Student: Take HfO₂ grown from HfCl₄ at 300 °C, and suppose that it starts amorphous and crystallises as it grows. Once the surface is all crystalline, every cycle adds the crystalline increment. Why should the thickness remember the amorphous start?

Lecturer: Because the thickness sums all the increments, the early ones included. We can compute that memory from four premises. First, the substrate is flat and unbounded, the film starts amorphous at cycle n = 0, and n is treated as continuous. Second, nuclei appear on the amorphous surface independently and at random, at a constant mean rate I per area per cycle. Third, each nucleus spreads as a disc whose radius grows by u per cycle, and the crystalline area is the union of these discs. Fourth, the self-limiting reactions raise each point vertically by g_a per cycle while it is amorphous and by g_c per cycle afterwards, and material already deposited keeps its thickness. Areas and lateral distances are measured in the substrate plane. Write h for the mean thickness and δ = g_c − g_a for the change in growth per cycle.

Student: None of that mentions hafnium or the temperature.

Lecturer: They enter through the four parameters. For a model of this film I assume g_a = 0.05 nm and g_c = 0.07 nm per cycle, I = 10⁸ cm⁻² per cycle and u = 0.5 nm per cycle. Every number we obtain belongs to this model and is not a measured property of HfO₂.

DIMENSIONS

Student: Then dimensional analysis looks weak. The cycle number is a pure number, and g_a, g_c and u are all lengths. I can form as many ratios as I like.

Lecturer: The premises keep their form if you rescale heights, lateral distances and the cycle count separately, since heights do not act back on the discs and n is continuous. So count three dimensions: height Z, lateral length L and cycles C. Then g_a and g_c are Z/C, u is L/C, and I is 1/(L²C). Eliminating L between I and u leaves Iu², of dimension 1/C³. With a numerical factor chosen for later convenience, the cycle scale and the lateral scale are

n₀ = [3/(πIu²)]^(1/3),  ℓ = un₀ = [3u/(πI)]^(1/3).  (1)

Six quantities, h, n, g_a, g_c, I and u, and three dimensions leave three groups. Hence h/(g_a n₀) is a function of x = n/n₀ and r = g_c/g_a. In the model n₀ = 156 cycles, ℓ = 78.2 nm and r = 1.4.

THE THICKNESS LAW

Student: That leaves the function open, and finding it means handling discs that run into each other.

Lecturer: Follow one point of the surface instead, and call τ the cycle at which it converts. Let nucleation be attempted everywhere, even on crystalline area. An attempt inside an existing disc changes nothing, because its own disc spreads at the same speed and stays inside. An attempt at cycle m reaches our point by cycle n if it lies within a distance u(n − m). The mean number of such attempts is

μ(n) = ∫₀ⁿ Iπu²(n − m)² dm = πIu²n³/3 = x³.

The attempts obey Poisson statistics, so the probability that none has arrived, which is the amorphous fraction, is

S(n) = exp(−μ) = exp(−x³).  (2)

This is the Kolmogorov–Johnson–Mehl–Avrami law for steady nucleation in two dimensions. The mean growth per cycle is g_a S + g_c(1 − S) = g_c − δS. Integration gives

h = g_c n − δn₀F(x),  F(x) = ∫₀ˣ exp(−s³) ds.  (3)

The substitution t = s³ shows that F(∞) = Γ(1/3)/3 = Γ(4/3), where Γ is the gamma function. Call this number G; it is 0.8930. At late cycles the thickness approaches the line

h = g_c n − D,  D = (g_c − g_a) Γ(4/3) [3/(πIu²)]^(1/3).  (4)

Student: A gamma function does not tell me what the offset D means.

Lecturer: A point that converted at τ has the height g_a τ + g_c(n − τ) = g_c n − δτ. So the offset is δ times the mean conversion cycle, and that mean is the integral of S over all n. This holds for any S with a finite integral. Here the mean is τ_m = Gn₀ = 140 cycles, and D = δτ_m = 2.79 nm.

FEW CYCLES AND MANY

Student: At the start the crystals cover almost nothing. At what order do they show in the thickness?

Lecturer: At fourth order in n. Rewrite (3) as h = g_a n + δn₀[x − F(x)]. The bracket is the integral of 1 − exp(−s³) = s³ − s⁶/2 + …, which is x⁴/4 − x⁷/14 + …. Therefore, for small x,

h = g_a n + (π/12) δIu²n⁴ [1 − (2/7)x³ + …].  (5)

One power of n comes from the number of nuclei, two from the area of a disc, and one from accumulating the extra growth.

Student: And at the other end? If the approach to (4) were a slow power law, the offset would be of little use.

Lecturer: The distance from the late line is δn₀R(x), where R(x) = G − F(x) is the integral of exp(−s³) from x to infinity. Write the integrand as 1/(3s²) times 3s² exp(−s³) and integrate by parts, then repeat the step:

R(x) = [exp(−x³)/(3x²)] [1 − 2/(3x³)] + (10/9) ∫ₓ^∞ s⁻⁶ exp(−s³) ds.  (6)

The last integral is positive and of relative order x⁻⁶. After the first integration by parts the remainder is negative, so R lies between the first product in (6) and exp(−x³)/(3x²). The approach is faster than exponential in n.

Student: Where does one regime hand over to the other?

Lecturer: The early line g_a n meets the late line g_c n − D at n = D/δ = τ_m, whatever the two unequal growth rates are. The crystalline fraction there is 1 − exp(−G³) = 0.509. For positive δ the thickness lies above both lines. Its distance from the early line grows with n and its distance from the late line shrinks, so the broken line made of the two is worst at the corner. The gap there is δn₀R(G), a fraction 0.147 of D, or 0.411 nm in the model.

The excess thickness h − g_a n is plotted against n for the model film, with δ = 0.02 nm per cycle and n₀ = 156 cycles, so that the early line lies at zero. The full law first follows the n⁴ term of (5), then falls below it and approaches the late line from above. The late line starts at −D = −2.79 nm and crosses zero at the corner, τ_m = 140 cycles.

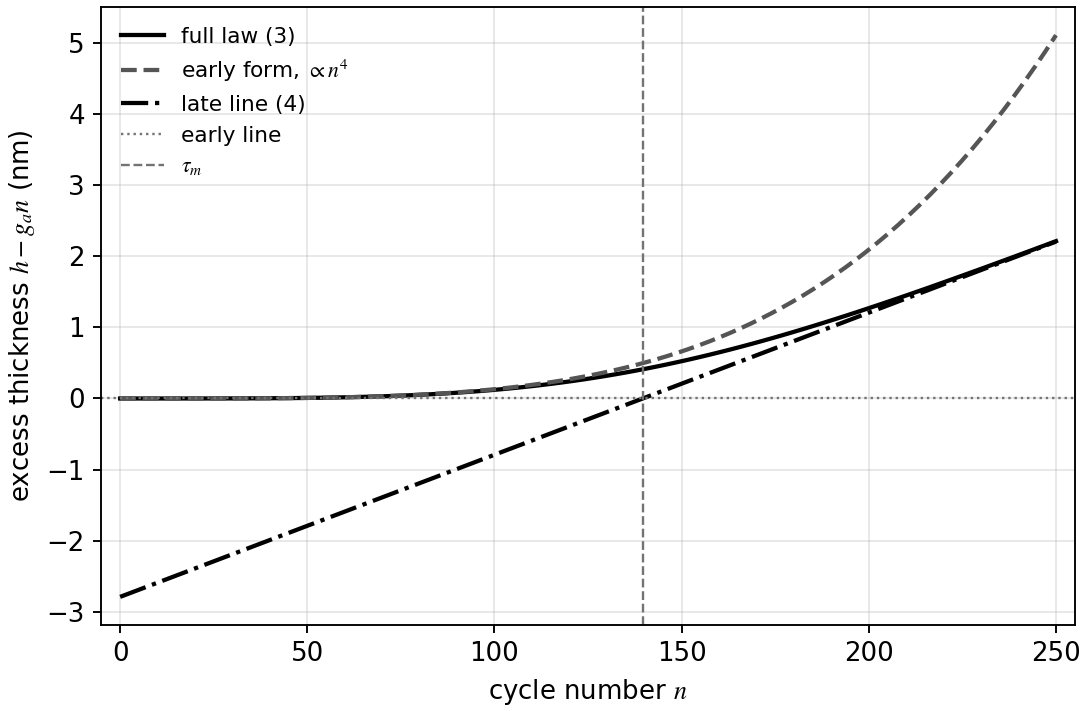

Here are three cycle counts. The early form is (5) with the bracket set to 1, and thicknesses are in nm.

n | crystalline fraction | full law (3) | early form | late line (4)
50 | 0.0322 | 2.508 | 2.508 | 0.708
150 | 0.587 | 8.025 | 8.163 | 7.708
300 | 0.999 | 18.208 | 25.603 | 18.208

Student: So I could lay a ruler on the curve just past the corner and read off D.

Lecturer: You would get too small a magnitude. The tangent at cycle n has the intercept h − n dh/dn = −DQ(x), where (3) gives

Q(x) = [F(x) − x exp(−x³)]/G.

Its derivative is 3x³ exp(−x³)/G, which is positive, so Q climbs from 0 to 1, starting as 3x⁴/(4G). At x = 1 it has reached 0.492. For large x the shortfall is 1 − Q = [x exp(−x³) + R(x)]/G. By (6) the first term is about 3x³ times the second: the remaining error in slope is multiplied by the whole distance back to n = 0. To recover D within 1 percent you need x above 1.75, which in the model means 273 cycles and a thickness of 16.3 nm.

SMALL AND LARGE I AND u

Student: I still distrust (4). As I or u goes to zero, D diverges. A film that never crystallises should have no offset at all.

Lecturer: You have exchanged two limits. Equation (4) takes n to infinity first, and n₀ diverges together with D. At fixed n the difference g_c n − h is δn₀F(x). Since F(x) is less than x, its magnitude stays below |δ|n.

At fixed n, both I and u act through x³ = πIu²n³/3. Making either one small puts you in (5): the departure from g_a n vanishes linearly in I and quadratically in u, with the relative correction −(2/7)x³. Making either one large puts you in (4): the offset falls as I^(−1/3) u^(−2/3), with the correction (6). The crossover is at τ_m = n, that is,

Iu² = 3G³/(πn³).

For a run of 300 cycles this means I = 1.01 × 10⁷ cm⁻² per cycle at our value of u, or u = 0.159 nm per cycle at our value of I. On the late side, multiplying I by 8 halves the offset, while multiplying u by 8 divides it by 4.

SMALL AND LARGE GROWTH CONTRAST

Student: What about r? A late line with a negative intercept looks to me like an ordinary delay before growth starts.

Lecturer: For r above 1 the late line cannot tell the two apart. It reaches zero thickness at

n_d = D/g_c = (1 − 1/r)τ_m,

which is 39.9 cycles in the model. A film that grew nothing for n_d cycles and then grew at g_c would share that line. Our film is already 2.00 nm thick at n_d, so the early cycles distinguish them.

Near r = 1 the apparent delay is τ_m[(r − 1) − (r − 1)² + …]. The offset passes through zero linearly and changes sign, while the corner stays at τ_m. For large r the delay tends to τ_m, with the correction −τ_m/r. For r below 1 the intercept is positive. Write the late line as g_a τ_m + g_c(n − τ_m): at r = 0 the film stops at the thickness g_a τ_m, and for small r the later growth needs until n = τ_m(1 + 1/r) to add as much again.

Student: For large r, a few crystals must outgrow all the amorphous area long before the corner.

Lecturer: Yes, and that is a second crossover. The excess δn₀[x − F(x)] equals g_a n when

1 − F(x)/x = 1/(r − 1).

The left side is the crystalline fraction averaged over the cycles so far, and it rises from 0 to 1. A solution therefore exists when r exceeds 2, which our model film does not reach. For large r put ε = 4/(r − 1). The series behind (5) turns the condition into x³[1 − (2/7)x³ + …] = ε, so that

x = ε^(1/3) [1 + (2/21)ε + …].

This crossover moves to earlier cycles as r^(−1/3).

WHEN NUCLEATION STARTS LATE OR EARLY

Student: You let nucleation run steadily from the first cycle. Suppose that it waits until the film has a thickness h_i.

Lecturer: Then every conversion is postponed by h_i/g_a cycles, and the offset becomes δ(h_i/g_a + τ_m). The two terms are equal at h_i = g_a τ_m = 6.98 nm. Well below that, the wait is a small addition to (4). Well above it, the wait sets the offset, and I and u supply the correction.

Student: And if the substrate carries crystal seeds from the start?

Lecturer: Scatter point seeds independently at random, with density ν, and let them spread from n = 0 alongside the steady nucleation. They add πνu²n² to μ. This brings one new group, σ = πνℓ², and the mean conversion cycle becomes

τ_s = n₀ ∫₀^∞ exp(−σs² − s³) ds.

For small σ expand exp(−σs²). The integral of s² exp(−s³) is 1/3, and n₀σ/3 = ν/I by (1), so

τ_s = n₀[G − σ/3 + …] = τ_m − ν/I + ….

For large σ expand exp(−s³) instead. The two Gaussian integrals give

τ_s = n₀[√π/(2√σ) − 1/(2σ²) + …] = 1/(2u√ν) − I/(6πν²u²) + ….

The leading term has lost I, and the power of u has changed from −2/3 to −1. The leading terms of the two regimes meet at σ = π/(4G²) = 0.985, or ν = 1/(2uτ_m)² = 5.13 × 10⁹ cm⁻². An assumed seed density of 10¹¹ cm⁻² gives σ = 19.2, on the seed-controlled side. The integral is then τ_s = 31.41 cycles, against 31.41 from the two terms, and the offset δτ_s is 0.628 nm.

SMALL GROWTH AREAS

Student: In area-selective deposition the surface is not unbounded. A small pad could wait a long time for its first nucleus.

Lecturer: Take a circular pad of radius a, without seeds. Assume that deposition, nucleation and spreading are confined to it, and that its rim adds no nuclei. We follow the centre of the pad and average over many pads. The new group is b = a/ℓ.

Until n = a/u the centre cannot be reached from as far away as the rim, so μ = x³ as before. After that, an attempt at distance ρ counts if it occurs before cycle n − ρ/u, and

μ = ∫₀ᵃ 2πρI(n − ρ/u) dρ = πIa²[n − 2a/(3u)] = 3b²x − 2b³.

Integrating exp(−μ) over the two ranges, which join at x = b, gives the mean conversion cycle

τ_p = n₀[F(b) + exp(−b³)/(3b²)].  (7)

For a large pad insert F = G − R and use (6). The terms in 1/b² cancel and leave

τ_p = n₀[G + 2 exp(−b³)/(9b⁵) + …].

For a small pad expand both terms of (7):

τ_p = n₀[1/(3b²) + 2b/3 − b⁴/12 + …] = 1/(πIa²) + 2a/(3u) − ….

The first term is the mean wait for a nucleus anywhere on the pad. The second is the mean travel time from that nucleus to the centre.

Student: So on a small pad the cube-root law is gone.

Lecturer: The offset δτ_p scales there as 1/(Ia²), and it stays finite as u goes to infinity. The leading terms of the two regimes meet at b = 1/√(3G) = 0.611, a radius of 47.8 nm in the model. For an assumed radius of 20 nm we have b = 0.256, τ_p = 822 cycles and a late offset of 16.4 nm.

The late line is also approached more slowly, because μ now grows linearly in n. For n beyond a/u, integrating the growth rate gives the mean thickness at the centre as

g_c n − δτ_p + δ exp(−μ)/(πIa²).

After 300 cycles this is 15.8 nm, against 18.2 nm on the unbounded surface, although the growth per cycle of each phase is the same in both places.

WHOLE CYCLES

Student: Back on the unbounded surface, large I or u drives n₀ towards zero. But a cycle cannot be subdivided.

Lecturer: Then change that premise. Let the discs advance continuously, but let each cycle deposit its whole increment according to the phase at the start of the cycle. The offset becomes δ times the sum S(0) + S(1) + S(2) + …. Since S decreases, this sum lies between τ_m and τ_m + 1.

For large n₀ use the Euler–Maclaurin formula, which adds S(0)/2 − S′(0)/12 + S‴(0)/720 + … to the integral. Here S(0) = 1, S′(0) = 0 and S‴(0) = −6/n₀³, so the offset is

δ[Gn₀ + 1/2 − 1/(120n₀³) + …].

For small n₀ take the first terms of the sum itself, which give δ[1 + exp(−1/n₀³) + …]. The offset levels off at δ, the effect of one amorphous cycle, and the crossover lies at τ_m = 1. If the phase at the end of each cycle decides instead, the term S(0) drops out and the +1/2 becomes −1/2. In the model the half cycle is worth 0.010 nm, or 0.36 percent of D.

WHAT THE OFFSET DETERMINES

Student: Under the original premises, different points convert at different cycles. Your offset is a mean over a surface that cannot be flat.

Lecturer: The same distribution gives the roughness. The late height is g_c n − δτ, so its standard deviation w is |δ| times that of τ. The mean of τ² is the integral of 2nS(n) over all n, which is n₀²Γ(5/3). Hence

w = |δ|n₀ √[Γ(5/3) − G²] = 0.363 |D|.

The ratio w/|D| contains none of the four parameters, and in the model w = 1.01 nm. Within one grain τ increases by 1/u per unit distance from the nucleus, so the top of the grain is a cone of slope |δ|/u, here 0.040. That is one of the ratios of lengths you wanted to form. It fixes the shape of the surface, and under vertical growth it drops out of h/(g_a n₀).

Student: Then can I get I and u from a thickness curve?

Lecturer: Not separately, because (3) contains them in the single product Iu². The early slope gives g_a, the late slope gives g_c, and the intercept gives τ_m = D/δ. You need one lateral quantity as well. A new grain starts wherever an attempt lands on amorphous surface, so the final number of grains per area is the integral of IS(n) over all n:

N_g = Iτ_m = G (3/π)^(1/3) (I/u)^(2/3).

In the model N_g = 1.40 × 10¹⁰ cm⁻². The grain density depends on the ratio I/u and the offset on the product Iu², so for nonzero δ the two together determine both rates:

I = N_g δ/D,  u = (δ/D) √[3G³/(πN_g)].